# Tunnelling splitting of an $E\otimes e$ defect in a semiconductor

## Problem

A model trigonal defect in a semiconductor has an orbital doublet coupled to one doubly degenerate vibration of mass $M$ and polar coordinates $(\rho,\varphi)$. With Pauli matrices acting on a real basis of the doublet, the potential energy is

$$V=\frac{K}{2}\rho^2+F\rho\,(\sigma_z\cos\varphi-\sigma_x\sin\varphi)+G\rho^2(\sigma_z\cos2\varphi+\sigma_x\sin2\varphi).$$

The assumed parameters are $M$ = 28 amu, $K$ = 10 eV/Å², $F$ = 3 eV/Å and $G$ = 0.2 eV/Å². Omit spin and strain. Keep only the lower electronic state of $G=0$, freeze $\rho$ at that sheet's minimum, and treat $G$ to first order.

(a) Derive the angular Hamiltonian and its boundary condition.

(b) For deep wells, find the well quantum and the pattern of the three lowest levels.

(c) Derive and evaluate their splitting to leading order, and check it by diagonalisation.

## Solution

**(a)** For $G=0$ the lower sheet, $K\rho^2/2-F\rho$, has its minimum at $\rho_0=F/K$ = 0.300 Å. Its electronic state is

$$|-\rangle=\begin{pmatrix}\sin(\varphi/2)\\ \cos(\varphi/2)\end{pmatrix}.$$

In this state the $G$ term averages to $-G\rho_0^2\cos3\varphi$. Because $|-\rangle$ is real and its derivative has squared norm $1/4$, projecting the kinetic energy adds just a constant. Dropping constants,

$$H=-\alpha\frac{d^2}{d\varphi^2}-\beta\cos3\varphi,$$

with $\alpha=\hbar^2/(2\rho_0^2M)$ = 0.829 meV and $\beta=G\rho_0^2$ = 18 meV.

The state $|-\rangle$ changes sign around the conical intersection at $\rho=0$. The total wavefunction $\chi(\varphi)|-\rangle$ is single-valued, so $\chi(\varphi+2\pi)=-\chi(\varphi)$.

**(b)** Define $q=2\beta/(9\alpha)$ = 4.82 and take the limit $\beta\gg\alpha$. The wells lie at $\varphi=2\pi n/3$, separated by barriers $2\beta$ = 36 meV. Near $\varphi=0$ the potential is $-\beta+\tfrac92\beta\varphi^2$, so the harmonic well quantum is

$\hbar\Omega=3\sqrt{2\alpha\beta}=9\alpha\sqrt q$ = 16.4 meV.

From the normalised single-well ground state $u$, form Bloch sums over all integers $n$:

$$\chi_j=\sum_n e^{2\pi ijn/3}\,u(\varphi-2\pi n/3).$$

The sign change requires $e^{2\pi ij}=-1$, so $j=\pm\tfrac12,\tfrac32$ (modulo 3). With nearest-neighbour coupling $-\Gamma$, the energies relative to the single-well level are

$$E(j)=-2\Gamma\cos\frac{2\pi j}{3}:\qquad E(\pm\tfrac12)=-\Gamma,\qquad E(\tfrac32)=+2\Gamma.$$

**(c)** For weakly overlapping wells, Herring's formula gives $\Gamma=-2\alpha\,u\,du/d\varphi$ at the barrier midpoint $\varphi=\pi/3$. With $x=3\varphi/2$ and energy $-\beta+\hbar\Omega/2$, the Schrödinger equation becomes

$$-u''+4q\sin^2x\;u=2\sqrt q\,u.$$

Insert $u=A(x)e^{-S(x)}$ with $S\propto\sqrt q$. Order $q$ gives $S'=2\sqrt q\sin x$, and order $\sqrt q$ gives $A'/A=(1-\cos x)/(2\sin x)$. Hence

$$u=\frac{N}{\cos(x/2)}\,e^{-2\sqrt q\,(1-\cos x)}.$$

Near the minimum $u\approx Ne^{-\sqrt q\,x^2}$, and $\int u^2\,d\varphi=1$ fixes $N^2=\tfrac32\sqrt{2/\pi}\,q^{1/4}$.

At the midpoint $x=\pi/2$, we have $(u/N)^2=2\exp(-4\sqrt q)$ and, to leading order, $du/d\varphi=-3\sqrt q\,u$. Thus $\Gamma=12\alpha\sqrt q\,N^2e^{-4\sqrt q}>0$, and

$$\boxed{3\Gamma=54\,\alpha\sqrt{2/\pi}\;q^{3/4}e^{-4\sqrt q}}$$

For the model defect,

$3\Gamma$ = 116 meV × exp(−8.784) = **0.0178 meV**,

or $3\Gamma/h$ = 4.31 GHz. Since $\Gamma>0$, **the doublet lies lowest**. Without the sign change, $j=0,\pm1$ would put a singlet at $-2\Gamma$ below a doublet at $+\Gamma$.

*Check.* In the basis $e^{im\varphi}$ with $m=j+3n$, $H$ has diagonal elements $\alpha m^2$ and elements $-\beta/2$ between $m$ and $m\pm3$. Diagonalising with $|n|\le10$ places the lowest $j=\tfrac32$ level 0.0159 meV above the doublet. This confirms the ordering; at this $q$ the leading-order splitting is 12 % larger than the numerical one.

The tunnelling splitting is plotted on a logarithmic scale against $G$, from the leading-order formula and from diagonalisation, with $M$ = 28 amu, $K$ = 10 eV/Å² and $F$ = 3 eV/Å held fixed and the model value $G$ = 0.2 eV/Å² marked. Since $q\propto G$, the factor $e^{-4\sqrt q}$ makes it fall by orders of magnitude as the barriers grow. The formula lies above the numerical result throughout, and its relative error shrinks as the wells deepen.

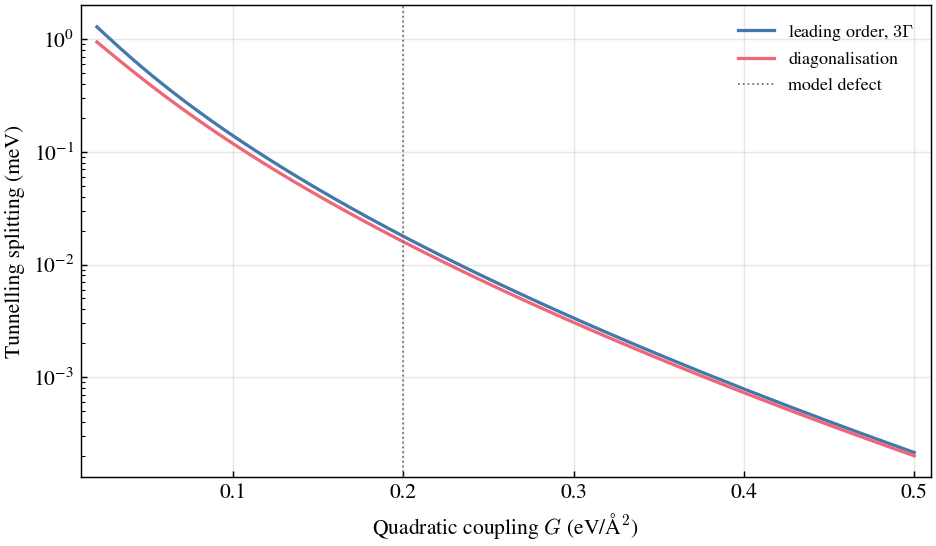

